Dear colleague,

A minimum-energy crossing point (MECP) of the singlet and triplet surfaces of SiH₂ is a geometry of locally lowest energy among those at which the two states are degenerate. Here are two derivations of the condition it obeys and of a vector that vanishes there, one by eliminating a coordinate and one by a penalty.

Premises and result

I take Born–Oppenheimer surfaces of a spin-free Hamiltonian without external fields, E₁ for the singlet and E₂ for the triplet. This Hamiltonian commutes with the total spin and does not couple the two states, so degeneracy imposes the single condition Δ = E₁ − E₂ = 0. The geometries that satisfy it form the seam, and the MECP x₀ is a local minimum of E₁ on the seam.

Near a nonlinear geometry of N atoms, removing three translations and three rotations leaves f = 3N − 6 internal coordinates x. I express all of them as lengths, multiplying angles by a fixed length, and use the ordinary dot product. The gradients g₁ = ∇E₁ and g₂ = ∇E₂ are minus the forces. I assume that both surfaces are twice continuously differentiable near x₀ and that d = g₁ − g₂ does not vanish there. Write n = d/|d|, and let Pv = v − (v·n)n be the part of a vector v perpendicular to n.

The result is that the seam has dimension 3N − 7 and that, for some number μ,

(1 − μ)g₁ + μg₂ = 0 at x₀.  (1)

The effective gradient

G = w(E₁ − E₂)(g₁ − g₂) + g₁ − (g₁·n)n  (2)

vanishes if and only if Δ = 0 and (1) both hold. The positive constant w is an inverse energy, which gives the terms of (2) the same unit; its value does not affect the zeros.

First derivation: eliminating a coordinate

Put the origin at x₀, with a coordinate z along n(x₀) and f − 1 coordinates y perpendicular to it. At the origin ∂Δ/∂z = |d| ≠ 0. By the implicit function theorem the nearby seam is a graph z = h(y), with h as smooth as Δ. Its dimension is therefore f − 1 = 3N − 7, which is 2 for SiH₂.

Differentiating the identity Δ(y, h(y)) = 0 gives

∂h/∂yⱼ = −(∂Δ/∂yⱼ)/(∂Δ/∂z).

The energy on the seam, e(y) = E₁(y, h(y)), is a function of unconstrained variables. By the chain rule,

∂e/∂yⱼ = ∂E₁/∂yⱼ − μ ∂Δ/∂yⱼ, where μ = (∂E₁/∂z)/(∂Δ/∂z).  (3)

At the minimum these derivatives vanish, so the y components of g₁ − μd are zero. Its z component is zero by the definition of μ. Hence g₁ = μd, which is (1). Conversely, g₁ = μd at a seam point makes every derivative in (3) vanish. Taking the dot product with d, and using g₂ = g₁ − d, we have

μ = g₁·d/|d|², g₁ = μd, g₂ = (μ − 1)d.  (4)

The two gradients are thus collinear. They are opposed for 0 < μ < 1 and point the same way for μ < 0 or μ > 1; at μ = 0 or 1 one of them is zero.

With this μ, the condition g₁ = μd reads Pg₁ = 0. It occupies the f − 1 directions perpendicular to n and leaves the direction n free to carry the condition Δ = 0. The gradient of wΔ²/2 is wΔd, which lies along n, and adding it to Pg₁ gives (2). Because the two parts are orthogonal,

|G|² = w²Δ²|d|² + |Pg₁|².  (5)

Since w|d| > 0, G vanishes if and only if Δ = 0 and Pg₁ = 0.

Second derivation: a penalty of growing strength

Now let the geometry leave the seam, at a price. Take a closed ball around x₀, small enough that d ≠ 0 throughout and no seam point in it lies below x₀. With k > 0 and a fixed c > 0, define

Fₖ(x) = E₁ + (k/2)Δ² + (c/2)|x − x₀|².

This continuous function attains its minimum on the ball at some point xₖ, and

Fₖ(xₖ) ≤ Fₖ(x₀) = E₁(x₀).  (6)

As E₁ is bounded below on the ball, (6) bounds kΔ(xₖ)², so Δ(xₖ) → 0 as k → ∞. Any accumulation point x′ of the xₖ therefore lies on the seam and obeys

E₁(x′) + (c/2)|x′ − x₀|² ≤ E₁(x₀) ≤ E₁(x′).

The first inequality comes from (6), the second from the choice of ball. Together they force x′ = x₀, so xₖ → x₀. For large k the point xₖ is then interior, and the gradient of Fₖ vanishes there:

g₁ − μₖd + c(xₖ − x₀) = 0, where μₖ = −kΔ(xₖ).  (7)

The dot product with d gives μₖ = [g₁ + c(xₖ − x₀)]·d/|d|², which converges to the value of g₁·d/|d|² at x₀. Call that limit μ. Then (7) becomes g₁ = μd, which is (1).

The same penalty produces G. At any geometry with d ≠ 0, seek a step s that lowers E₁ and removes a fraction η of the gap. Linearise both surfaces, restrain the step with a parameter t > 0, and minimise the strictly convex function

m(s) = g₁·s + |s|²/(2t) + (k/2)(ηΔ + d·s)².

Its gradient vanishes when g₁ + s/t + k(ηΔ + d·s)d = 0. The parts perpendicular and parallel to n give

Ps = −tPg₁,
s·n = −(g₁·n + kηΔ|d|)/(1/t + k|d|²).

As k → ∞, s·n tends to −ηΔ/|d|. Choosing η = tw|d|² gives

s = −t(wΔd + Pg₁) = −tG.  (8)

Thus −tG is the best step of the linearised constrained problem. It is zero if and only if both its parts are zero, that is, Δ = 0 and g₁ is a multiple of d. From a seam point, the steps that keep the gap closed to first order obey the one equation d·s = 0 and span 3N − 7 dimensions.

What each route assumes

The first route uses the implicit function theorem, which needs continuous first derivatives and d ≠ 0. It establishes that the seam is a smooth surface, and it applies to any stationary point of e, whether minimum, saddle or maximum. It obtains G by construction, as one way of joining two conditions.

The second route needs continuous first derivatives and d ≠ 0 as well, but replaces that theorem by the compactness of a closed ball. Its limit argument assumes that x₀ is a local minimum, and it counts 3N − 7 as a number of first-order directions. It obtains G as a step, at the cost of choosing a measure of step length and the fraction η.

Neither route can drop d ≠ 0. In dimensionless coordinates (u, v), take E₁ = u + v² and E₂ = E₁ − u². The seam u = 0 has its minimum at the origin, where g₁ = g₂ = (1, 0), and no μ satisfies (1).

Neither route makes G = 0 sufficient for a minimum. For E₁ = u + uv − v² and E₂ = −u + uv − v², equation (2) gives G = (4wu, u − 2v). This vanishes at the origin, where the seam energy −v² has a maximum. Its two cross derivatives are 0 and 1, so this G is not the gradient of any scalar function.

Second derivatives supply a sufficient test. The function L = (1 − μ)E₁ + μE₂, with μ fixed, equals E₁ on the seam and has zero gradient at a point satisfying (1). Along a seam curve through that point with tangent τ, the second derivative of E₁ is therefore τ·Hτ, where H is the Hessian of L. The point is a minimum if this is positive for every nonzero τ perpendicular to d.

A model of SiH₂

With bond lengths r₁ and r₂ and bond angle θ, take

Eᵢ = Tᵢ + (K/2)[(r₁ − ρᵢ)² + (r₂ − ρᵢ)²] + (Bᵢ/2)(θ − θᵢ)².

All parameters are assumed, so the numbers below belong to the model and are not predictions for your sample. The singlet has T₁ = 0, ρ₁ = 1.52 Å, θ₁ = 90° and B₁ = 4 eV/rad². The triplet has T₂ = 0.9 eV, ρ₂ = 1.48 Å, θ₂ = 120° and B₂ = 2.5 eV/rad². Both have K = 16 eV/Å². For G, I use the coordinates (r₁, r₂, ℓθ), with assumed ℓ = 1.5 Å and w = 1 eV⁻¹.

Equation (1) is linear in the coordinates and gives

r₁ = r₂ = (1 − μ)ρ₁ + μρ₂,
θ = [(1 − μ)B₁θ₁ + μB₂θ₂]/B, where B = (1 − μ)B₁ + μB₂.  (9)

Inserting (9) into Δ = 0 and taking the root with B > 0 gives μ = 1.156, bonds of 1.474 Å and an angle of 128.3°. The crossing lies 0.927 eV above the singlet minimum and 26.7 meV above the triplet minimum. Since μ > 1, the two gradients point the same way. Both K and B = 2.27 eV/rad² are positive, so L is a strictly convex quadratic and this point is the lowest of the whole seam.

The energies E₁ and E₂ are plotted against the angle θ, with both bonds held at their MECP length of 1.474 Å. The curves cross at 128.3°, beyond both the singlet minimum at 90° and the triplet minimum at 120°. Both therefore rise through the crossing, the singlet more steeply, with slopes in the ratio μ/(μ − 1) that (4) requires.

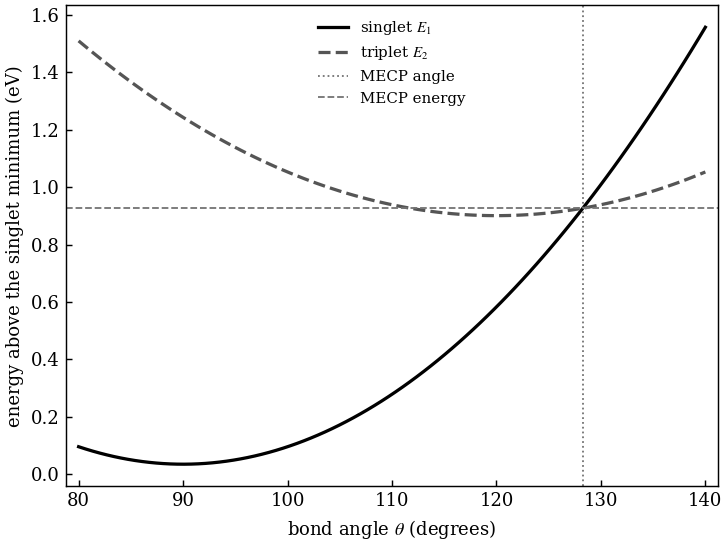

Following the first route, I can instead solve Δ = 0 for the angle above θ₁ and minimise E₁ directly along r₁ = r₂; this returns the same geometry. At the seam point with both bonds equal to ρ₁, the energy is 35.0 meV higher and |G| = 0.925 eV/Å, so degeneracy alone does not locate the MECP.

Following the second route with the term in c omitted, stationary points of Fₖ obey (9) with μₖ in place of μ, and μₖ = −kΔ fixes them:

k = 10 eV⁻¹: μₖ = 1.108, Δ = −111 meV
k = 100 eV⁻¹: μₖ = 1.151, Δ = −11.5 meV
k = 1000 eV⁻¹: μₖ = 1.156, Δ = −1.16 meV

The gap closes while −kΔ approaches μ.

The multiplier also tells you how an error in the singlet–triplet splitting carries over to the crossing. Raise the triplet surface rigidly by ε, and suppose that x₀ moves differentiably. The new seam is Δ = ε, so d·(dx₀/dε) = 1, and (4) gives dE₁/dε = g₁·(dx₀/dε) = μ at ε = 0. In the model, raising T₂ by 10 meV lifts the crossing, to first order, by 11.6 meV relative to the singlet minimum and by 1.56 meV relative to the triplet minimum.

With best regards